\textbf{Student:} A wafer takes heat through one face from a susceptor whose temperature rises at the constant rate $b$. Why should the wafer settle at a fixed temperature difference behind it, instead of falling further and further back?

\textbf{Lecturer:} Because the heat flow grows with the difference until it heats the wafer at the rate $b$ too. The claim is that after the transient the lag is
\begin{equation}
\Delta_\infty=b\tau,\qquad
\tau=\frac{\rho c h}{G},\qquad
G=\frac{k_g}{g}+\frac{4\sigma T^3}{1/\varepsilon_s+1/\varepsilon_w-1}.
\label{eq:claim}
\end{equation}
Here $\rho$, $c$ and $h$ are the density, specific heat and thickness of the wafer, $k_g$ is the conductivity of the gas, $g$ is the gap, $\sigma$ is the Stefan--Boltzmann constant, and $\varepsilon_s$, $\varepsilon_w$ are the emissivities of susceptor and wafer. Temperatures are absolute, $T$ is the working temperature, and a flux counts as positive when it runs from susceptor to wafer. The back face of the wafer is insulated.

\textbf{Student:} I want two derivations that do not lean on each other.

\subsection*{First route: one heat balance, integrated in time}

\textbf{Lecturer:} Give the wafer a single temperature $T_w(t)$, and call the susceptor temperature $T_s(t)$. Two fluxes cross the gap. The gas is still and stores no heat, so its conductive flux is the same at every height, and Fourier's law gives $k_g(T_s-T_w)/g$.

\textbf{Student:} And the radiation? Each surface also reflects what the other sends.

\textbf{Lecturer:} Take wide, parallel, opaque, grey and diffuse surfaces. Let $J_s$ and $J_w$ be the total fluxes leaving them, emission plus reflection:
\begin{equation}
J_s=\varepsilon_s\sigma T_s^4+(1-\varepsilon_s)J_w,\qquad
J_w=\varepsilon_w\sigma T_w^4+(1-\varepsilon_w)J_s .
\end{equation}
The net radiative flux is $q_r=J_s-J_w$. Subtract $J_w$ from both sides of the first equation, and $J_s$ from both sides of the second:
\begin{equation}
\frac{q_r}{\varepsilon_s}=\sigma T_s^4-J_w,\qquad
\frac{q_r}{\varepsilon_w}=J_s-\sigma T_w^4 .
\end{equation}
Their sum contains $J_s-J_w=q_r$ on the right. Moving it to the left gives
\begin{equation}
q_r=\frac{\sigma(T_s^4-T_w^4)}{1/\varepsilon_s+1/\varepsilon_w-1}.
\label{eq:rad}
\end{equation}

\textbf{Student:} That is a fourth-power law. The claim has a coefficient times a difference.

\textbf{Lecturer:} Write $\Delta=T_s-T_w$ and let $T$ be the mean of the two temperatures. Then
\begin{equation}
T_s^4-T_w^4=(T_s-T_w)(T_s+T_w)(T_s^2+T_w^2)=4T^3\Delta+T\Delta^3 .
\end{equation}
The second term is smaller than the first by the factor $\Delta^2/(4T^2)$. Dropping it leaves a total flux $G\Delta$ with the $G$ of (\ref{eq:claim}). Now hold $G$ constant over the stretch of ramp considered. The heat balance per unit area is
\begin{equation}
\rho c h\,\frac{dT_w}{dt}=G\Delta .
\end{equation}
Since $dT_s/dt=b$, the lag obeys
\begin{equation}
\frac{d\Delta}{dt}=b-\frac{\Delta}{\tau},\qquad\text{or}\qquad
\frac{d}{dt}\left(\Delta\,e^{t/\tau}\right)=b\,e^{t/\tau}.
\end{equation}
Integrate from $0$ to $t$ and multiply by $e^{-t/\tau}$:
\begin{equation}
\Delta(t)=\Delta(0)\,e^{-t/\tau}+b\tau\left(1-e^{-t/\tau}\right).
\label{eq:transient}
\end{equation}
As $t$ grows, the initial difference is forgotten and $\Delta\to b\tau$.

\textbf{Student:} How long must I wait?

\textbf{Lecturer:} If both bodies start at the same temperature, the shortfall from $b\tau$ after a time $5\tau$ is the fraction $e^{-5}$, or 0.67\,\%.

\subsection*{Second route: a travelling temperature profile}

\textbf{Student:} You gave the wafer one temperature. Heat enters at one face, so there must be a gradient inside. Does the result survive?

\textbf{Lecturer:} Let the second derivation start there. The wafer has conductivity $k$ and temperature $\theta(z,t)$, with $z=0$ at the heated face and $z=h$ at the insulated one.

\textbf{Student:} Then please derive the exchange coefficient afresh as well.

\textbf{Lecturer:} Follow the radiation from one reflection to the next. The susceptor emits $\varepsilon_s\sigma T_s^4$. The wafer absorbs the fraction $\varepsilon_w$ at the first encounter, by Kirchhoff's law for a grey surface. What it reflects returns to it after one reflection at the susceptor, weakened by $(1-\varepsilon_w)(1-\varepsilon_s)$ per round trip. The wafer therefore absorbs
\begin{equation}
\varepsilon_s\varepsilon_w\sigma T_s^4\sum_{n=0}^{\infty}\left[(1-\varepsilon_s)(1-\varepsilon_w)\right]^n
=\frac{\varepsilon_s\varepsilon_w\,\sigma T_s^4}{\varepsilon_s+\varepsilon_w-\varepsilon_s\varepsilon_w}.
\end{equation}
The same count for the wafer's emission, with the labels exchanged, gives the heat that the susceptor absorbs from the wafer face at temperature $\theta(0,t)$. The difference is the net flux. Dividing numerator and denominator by $\varepsilon_s\varepsilon_w$ turns the prefactor into $1/(1/\varepsilon_s+1/\varepsilon_w-1)$.

For small deviations from $T$, the derivative of $\sigma T^4$ supplies $4\sigma T^3$. In the gas, steady conduction without sources means a straight temperature profile of slope $-(T_s-\theta(0,t))/g$, hence the coefficient $k_g/g$. The two fluxes run side by side, so their coefficients add up to $G$.

\textbf{Student:} Now the wafer.

\textbf{Lecturer:} Its equations are
\begin{equation}
\rho c\,\frac{\partial\theta}{\partial t}=k\,\frac{\partial^2\theta}{\partial z^2},\qquad
-k\left.\frac{\partial\theta}{\partial z}\right|_{0}=G\left[T_s-\theta(0,t)\right],\qquad
\left.\frac{\partial\theta}{\partial z}\right|_{h}=0 .
\end{equation}
Look for a profile that rises with the susceptor without changing shape: $\theta=T_s(t)-\delta(z)$. The heat equation becomes $-k\delta''=\rho c b$. With $\delta'(h)=0$, one integration gives
\begin{equation}
k\,\delta'(z)=\rho c b\,(h-z).
\end{equation}
At the heated face the boundary condition reads $k\delta'(0)=G\delta(0)$, so
\begin{equation}
\delta(0)=\frac{\rho c h\,b}{G}=b\tau .
\end{equation}
A second integration gives the lag at every depth:
\begin{equation}
\delta(z)=b\tau+\frac{\rho c b}{k}\left(hz-\frac{z^2}{2}\right).
\label{eq:profile}
\end{equation}

\textbf{Student:} You found one solution by guessing its form. Why should the wafer approach it?

\textbf{Lecturer:} Let $r(z,t)$ be the difference between the actual temperature and this solution. The ramp cancels, which leaves
\begin{equation}
\rho c\,\frac{\partial r}{\partial t}=k\,\frac{\partial^2 r}{\partial z^2},\qquad
k\left.\frac{\partial r}{\partial z}\right|_0=G\,r(0,t),\qquad
\left.\frac{\partial r}{\partial z}\right|_h=0 .
\end{equation}
Separation of variables gives modes $u(z)e^{-\lambda t}$. Multiply the equation for $u$ by $u$ and integrate by parts:
\begin{equation}
\lambda=\frac{k\int_0^h u'^2\,dz+G\,u(0)^2}{\rho c\int_0^h u^2\,dz}>0 .
\end{equation}
The numerator could vanish for no mode, since it would require a constant $u$ with $u(0)=0$. Explicitly,
\begin{equation}
u=\cos\left[\mu\left(1-\frac{z}{h}\right)\right],\qquad
\lambda=\frac{k\mu^2}{\rho c h^2},\qquad
\mu\tan\mu=\frac{Gh}{k}.
\label{eq:modes}
\end{equation}
By the Sturm--Liouville theorem these modes are orthogonal and complete, so any square-integrable initial difference is a sum of them. The $n$th root lies between $(n-1)\pi$ and $(n-\frac12)\pi$, so the exponents grow as $n^2$. The sum converges for $t>0$ and tends to zero at every depth as $t\to\infty$.

\textbf{Student:} So at the heated face the lag is $b\tau$ for any $k$, but deeper down it is larger?

\textbf{Lecturer:} Yes. Averaging (\ref{eq:profile}) over the thickness gives
\begin{equation}
\bar\delta=b\tau+\frac{\rho c h^2 b}{3k}=b\tau\left(1+\frac{Gh}{3k}\right).
\label{eq:mean}
\end{equation}
For $Gh/k\to0$ the whole wafer has the lag $b\tau$, and the two routes meet.

\subsection*{A model wafer at the working temperature}

\textbf{Student:} Put numbers in.

\textbf{Lecturer:} Model a silicon wafer 100~$\mu$m above a graphite susceptor in nitrogen at 900~K. The wafer is 750~$\mu$m thick and the ramp rate is 2~K/s. The material parameters are assumed: density 2300~kg/m$^3$, specific heat 900~J/(kg\,K), wafer conductivity 30~W/(m\,K), gas conductivity 0.06~W/(m\,K), and emissivities 0.8 for the susceptor and 0.7 for the wafer. The results belong to this model.

\begin{center}
\begin{tabular}{lll}
Quantity & Value & Unit\\
\hline
$k_g/g$ & 600 & W/(m$^2$\,K)\\
radiative part of $G$ & 98.5 & W/(m$^2$\,K)\\
$G$ & 699 & W/(m$^2$\,K)\\
$\tau$ & 2.223 & s\\
$b\tau$ & 4.445 & K\\
mean lag $\bar\delta$ & 4.471 & K\\
\end{tabular}
\end{center}

\textbf{Student:} You linearised the radiation. What if I keep the fourth powers?

\textbf{Lecturer:} In steady drift the flux must be $\rho c h b$. Setting the conductive flux plus (\ref{eq:rad}) equal to it, with the mean of the two face temperatures at 900~K, gives a lag of 4.445~K.

\textbf{Student:} And does the distributed wafer forget its start as fast as the first route says?

\textbf{Lecturer:} The first root of (\ref{eq:modes}) gives a relaxation time of 2.236~s. It exceeds $\tau$ by the factor $(\tan\mu_1)/\mu_1$, which tends to 1 when $Gh/k$ tends to zero.

Compare a wafer that starts at the susceptor's temperature with one that starts $2b\tau$ behind it: the first falls back, the second catches up, and both settle at the same lag $b\tau$. The figure shows $\Delta(t)$ from (\ref{eq:transient}), the uniform wafer of the first route, with the ramp rate held at 2 K/s, the gap at 100 $\mu$m and $G$ at its value for 900 K. By $5\tau$ the two curves have nearly merged.

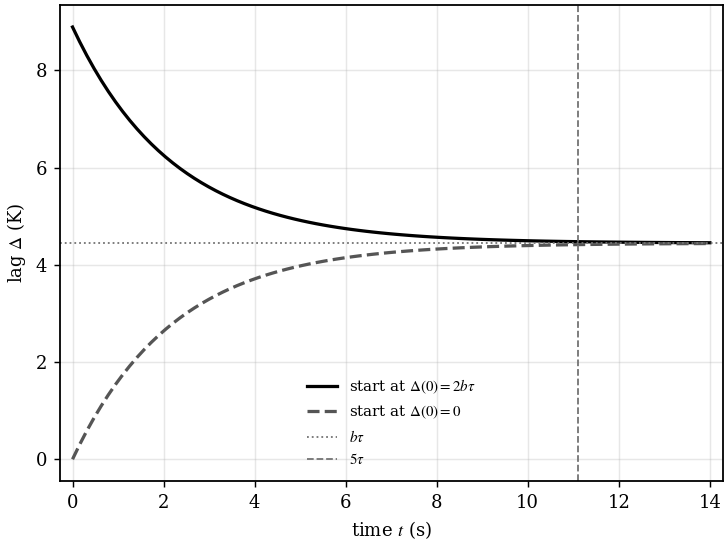

\subsection*{What each route assumes}

\textbf{Student:} Then which premises belong to which derivation?

\textbf{Lecturer:} Both need the following.
\begin{itemize}
\item Heat enters through one face, the other face is insulated, and edges play no part.
\item The surfaces are parallel, opaque, grey and diffuse, with constant emissivities.
\item The gas is still, transparent and without heat storage. It obeys Fourier's law and has the temperature of each wall where it touches it.
\item The ramp rate, $\rho$, $c$, $h$, $g$ and $G$ are constant over the stretch of ramp considered, and the temperature differences are small enough to linearise the radiation.
\end{itemize}
The first route adds a uniform temperature through the wafer. Its lag is therefore that of the whole wafer. The second route replaces this by Fourier conduction with a constant $k$. Its lag $b\tau$ is that of the heated face, and (\ref{eq:mean}) gives the mean.

\textbf{Student:} But $G$ contains $T^3$, and the ramp changes $T$. How constant is it while the transient dies out?

\textbf{Lecturer:} During $5\tau$ the susceptor climbs by $5b\tau$. With $k_g$ held fixed, the radiative part $G_r$ changes by the fraction $15b\tau/T$ to first order, so $G$ changes by the fraction
\begin{equation}
\frac{\delta G}{G}=\frac{15\,G_r\,b\tau}{G\,T},
\end{equation}
which is 1.0\,\% in the model.

\textbf{Student:} And on a downward ramp?

\textbf{Lecturer:} Then $b<0$. Neither derivation used the sign of $b$, so the difference $T_s-T_w$ settles at the negative value $b\tau$: the wafer stays hotter than the susceptor by $|b|\tau$.